\section{The premise of inert walls in long-trench transmission}
\label{app:inert}

A lateral recess opens when a SiGe layer is removed from between two Si nanosheets. Its walls are the two sheets, a distance $w$ apart, its mouth lies at one end, and the SiGe front lies at depth $L$. For a large aspect ratio $A=L/w$ the fraction $W$ of entering molecules that reaches the front tends to $\ln A/A$. This law rests on the premise that the sheets consume nothing. This appendix locates that premise in the derivation and finds the first correction for a small reaction probability $s$ per impact on Si.

The other premises are kept throughout. The walls are plane, parallel and unbounded in the third direction. Molecules fly freely between walls, leave them by the cosine law, and enter the mouth from a gas in equilibrium. The front takes up every molecule that reaches it. The state is steady, and the front stands still during a molecule's passage.

\subsection{The lossless law}

Lengths along the recess are measured in units of $w$, so that $0<x<A$. A molecule leaving one wall lands on the other at a displacement $u$ with probability density
\begin{equation}
K(u)=\frac{1}{2(1+u^2)^{3/2}} .
\label{eq:kernel}
\end{equation}
The second moment of $K$, cut off at $|u|=X$, is
\begin{equation}
\int_{-X}^{X}u^2K(u)\,du=\operatorname{arsinh}X-\frac{X}{\sqrt{1+X^2}} ,
\label{eq:moment}
\end{equation}
which grows as $\ln(2X)-1$. The mean square step therefore has no finite value that a local diffusivity could be built on.

Let $q(x)$ be the impact rate per wall area, divided by the flux density entering the mouth. The mouth acts like a continuation of the walls to $x<0$ with $q=1$, and the absorbing front like a continuation to $x>A$ with $q=0$. For inert walls, what arrives also leaves, so that
\begin{equation}
q(x)=g(x)+\int_0^A K(x-x')\,q(x')\,dx',\qquad
g(x)=\frac12\left(1-\frac{x}{\sqrt{1+x^2}}\right).
\label{eq:balance}
\end{equation}
Since $\int_0^A K(x-x')\,dx'<1$, iteration converges to a unique solution. Started from the step $q=1$ for $x<0$ and $q=0$ for $x>0$, each iteration keeps $q$ non-increasing and between 0 and 1. Hence $\mu=-dq$, with the jumps at both ends included, is a non-negative measure of total mass 1.

The net flux through a plane $y$ is the sum over flights that cross it, for both walls:
\begin{equation}
W=2\int_{-\infty}^{y}\!dx'\int_{y}^{\infty}\!dx\,K(x-x')\,[q(x')-q(x)]
=\int_{[0,A]} G(y-t)\,\mu(dt).
\label{eq:flux}
\end{equation}
Here the difference $q(x')-q(x)$ has been written as the mass of $\mu$ between $x'$ and $x$, which gives
\begin{equation}
G(r)=2\int_{|r|}^{\infty}(u-|r|)K(u)\,du=\sqrt{1+r^2}-|r| .
\label{eq:G}
\end{equation}
The premise of inert walls enters here a second time: the left side of \eqref{eq:flux} is the same number for every $y$ because no molecule disappears between two planes.

Define
\begin{equation}
\Phi(z)=\int_0^z G(r)\,dr=\frac12\left[z\sqrt{1+z^2}+\operatorname{arsinh}z-z^2\right].
\label{eq:Phi}
\end{equation}
For large $z$, $2\Phi(z)=\ln(2z)+\tfrac12+o(1)$. Integration of \eqref{eq:flux} over $0<y<A$ gives
\begin{equation}
AW=\int_{[0,A]}\left[\Phi(t)+\Phi(A-t)\right]\mu(dt)\le 2\Phi(A/2),
\label{eq:upper}
\end{equation}
because $G$ decreases with $|r|$ and $\Phi$ is therefore concave. For a lower bound, give double weight to the planes within $\delta A$ of either end, with $0<\delta<\tfrac12$. The weighted integral of $G(y-t)$ over $y$ is then at least $2\Phi(\delta A)$ for every $t$: in an end strip this follows from $\Phi(a)+\Phi(b)\ge\Phi(a+b)$, and between the strips from the growth of $\Phi$. Thus
\begin{equation}
\frac{2\Phi(\delta A)}{1+2\delta}\le AW\le 2\Phi(A/2).
\label{eq:bounds}
\end{equation}
Dividing by $\ln A$, letting $A\to\infty$ and then $\delta\to0$ yields
\begin{equation}
W\simeq\frac{\ln A}{A}.
\label{eq:law}
\end{equation}
With gas density $n$ and mean speed $\bar v$ at the mouth, the flux density at the front is $n\bar vW/4$. Equating it to $D_{\rm eff}\,n/L$ defines
\begin{equation}
D_{\rm eff}=\frac{\bar v L}{4}\,W\simeq\frac{w\bar v}{4}\ln A .
\label{eq:D}
\end{equation}
This coefficient contains the depth $L$ of the whole recess and so is not a local property of the channel.

The same integration gives the profile. Weight \eqref{eq:flux} with $f(y/A)$, where $f$ is continuous and vanishes near 0 and 1. The part of $G$ with $|r|<\eta A$ has weight $2\Phi(\eta A)\simeq\ln A$ for each fixed $\eta$, while the part between $\eta A$ and $A$ stays bounded. Hence $\int f(y/A)\,G(y-t)\,dy/\ln A$ tends to $f(t/A)$, and with \eqref{eq:law} the measure $\mu$ tends to a uniform one. Its total mass is 1, so nothing is left over for the ends, and
\begin{equation}
q(\xi A)\to 1-\xi ,\qquad 0<\xi<1 .
\label{eq:linear}
\end{equation}

\subsection{First correction for reacting walls}

Now let each impact on a sheet remove the molecule with probability $s$, independent of place and direction. Let $w_k$ be the probability that, on inert walls, an entering molecule reaches the front after exactly $k$ wall impacts. Each impact is survived with probability $1-s$, so
\begin{equation}
W_s=\sum_{k\ge0}(1-s)^k w_k .
\label{eq:series}
\end{equation}
The first correction is therefore $-sB$ with $B=\sum_k k\,w_k$.

This sum counts the impacts of those molecules that later reach the front. Per entering molecule, impacts occur at $x$ with density $2q(x)$, the factor 2 standing for the two walls. Let $h(x)$ be the probability that a molecule re-emitted at $x$ ends at the front of the lossless recess. It obeys \eqref{eq:balance} with $g(x)$ replaced by $g(A-x)$, so $h(x)=q(A-x)$. Adding the two equations and using $g(x)+g(A-x)+\int_0^AK(x-x')\,dx'=1$ shows that $q+h=1$. Hence
\begin{equation}
W_s=W-sB+O(s^2),\qquad B=2\int_0^A q(x)\,[1-q(x)]\,dx .
\label{eq:first}
\end{equation}
Each term of \eqref{eq:series} is convex in $s$, so $W_s\ge W-sB$ for $0\le s\le1$: the first-order term bounds the loss from above.

With the linear profile \eqref{eq:linear}, $B/A$ tends to $2\int_0^1\xi(1-\xi)\,d\xi=\tfrac13$. The mean number of wall impacts of a transmitted molecule, and with it the relative correction, becomes
\begin{equation}
\bar N=\frac{B}{W}\simeq\frac{A^2}{3\ln A},\qquad
\frac{W-W_s}{W}\simeq\frac{sA^2}{3\ln A},
\label{eq:result}
\end{equation}
where the second relation is the term of first order in $s$. To the same order the transmission is $\ln A/A-sA/3$. The lossless law thus requires $sA^2/(3\ln A)\ll1$ in addition to large $A$; a small $s$ alone does not suffice.

A diffusion equation with the coefficient \eqref{eq:D} provides a check. The two walls remove $2s\,n\bar v/(4w)$ molecules per volume and time, so the flux at the front is multiplied by
\begin{equation}
\frac{\varphi}{\sinh\varphi}=1-\frac{\varphi^2}{6}+\dots,\qquad
\varphi^2=\frac{2sA^2}{\ln A},
\label{eq:thiele}
\end{equation}
which reproduces \eqref{eq:result}. The agreement depends on inserting the value of $D_{\rm eff}$ that belongs to the full depth $L$.

The reaction on the sheets also follows. Since $q(x)+q(A-x)=1$, the integral of $q$ is $A/2$, and to first order a fraction $sA$ of the entering molecules reacts on Si. In the limit of large $A$, one third of these would have reached the front on inert walls; the other two thirds would have returned to the mouth.

\subsection{Size in a nanosheet recess}

Consider a model recess with an assumed spacing $w=10$\,nm, assumed depths of 100 and 200\,nm, and an assumed reaction probability $s=0.001$ on the sheets. Equation \eqref{eq:balance} is solved with $q$ constant in cells of length $w/10$, the kernel integrated over each cell, and the balance imposed at the cell centres. For the shallower recess, doubling the cell length changes $W$ by less than one per cent. The last column of the table comes from the same equation with the re-emitted flux reduced by the factor $1-s$, and contains all orders in $s$.

\begin{center}
\begin{tabular}{cccccc}
\hline
$L$ (nm) & $W$ & $\bar N$ & \multicolumn{3}{c}{relative loss of front supply (\%)}\\
 & & & $sA^2/(3\ln A)$ & $s\bar N$ & all orders\\
\hline
100 & 0.24 & 16 & 1.4 & 1.6 & 1.6\\
200 & 0.15 & 49 & 4.5 & 4.9 & 4.7\\
\hline
\end{tabular}
\end{center}

At both depths the logarithmic estimate lies below the first-order value $s\bar N$, and the result to all orders lies below $s\bar N$, as convexity requires. Doubling the depth multiplies the first-order loss by 3.0, although the sheets and their reaction probability are unchanged.

The logarithmic estimate rests on replacing $q$ in \eqref{eq:first} by the linear profile \eqref{eq:linear}. The figure compares this limit with the numerical solution for inert walls at $w=10$\,nm and depths of 100 and 200\,nm, taken at selected cell centres. The computed $q$ lies below the line near the mouth and above it near the front, and these end deviations are smaller in the deeper recess.

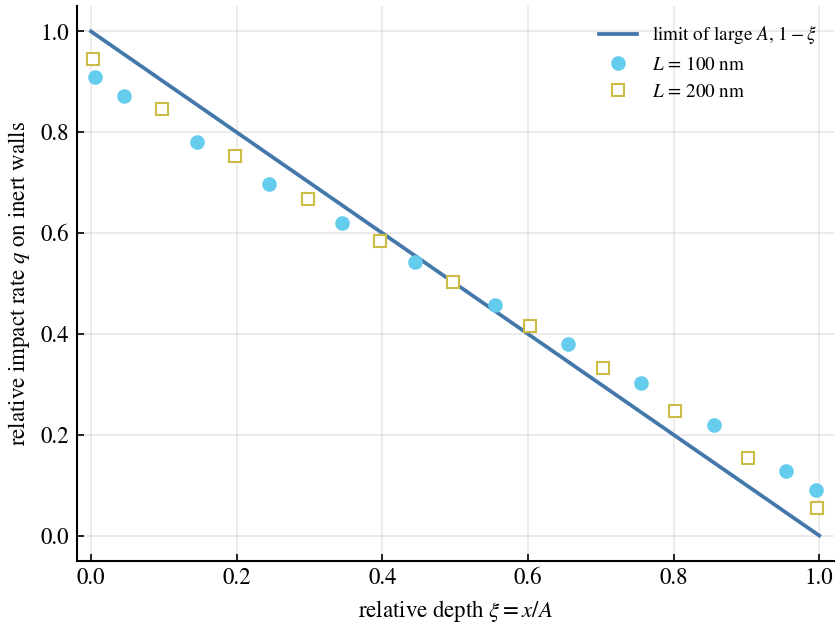

In the shallower recess a fraction $sA$ of 1.0\,\% of the entering molecules reacts on the sheets, to first order. Relative to the lossless supply of the front this is 4.2\,\%, more than the loss of that supply, because part of the molecules consumed by Si would have left through the mouth.

The bound $W_s\ge W(1-s\bar N)$ turns a tolerance into a condition on the sheets. To keep the loss of front supply within 1\,\%, it suffices that $s$ does not exceed 6.1 × 10⁻⁴ at the smaller depth and 2.0 × 10⁻⁴ at the larger. For large $A$ this permitted value falls as $3\ln A/A^2$, faster than the transmission $\ln A/A$ itself.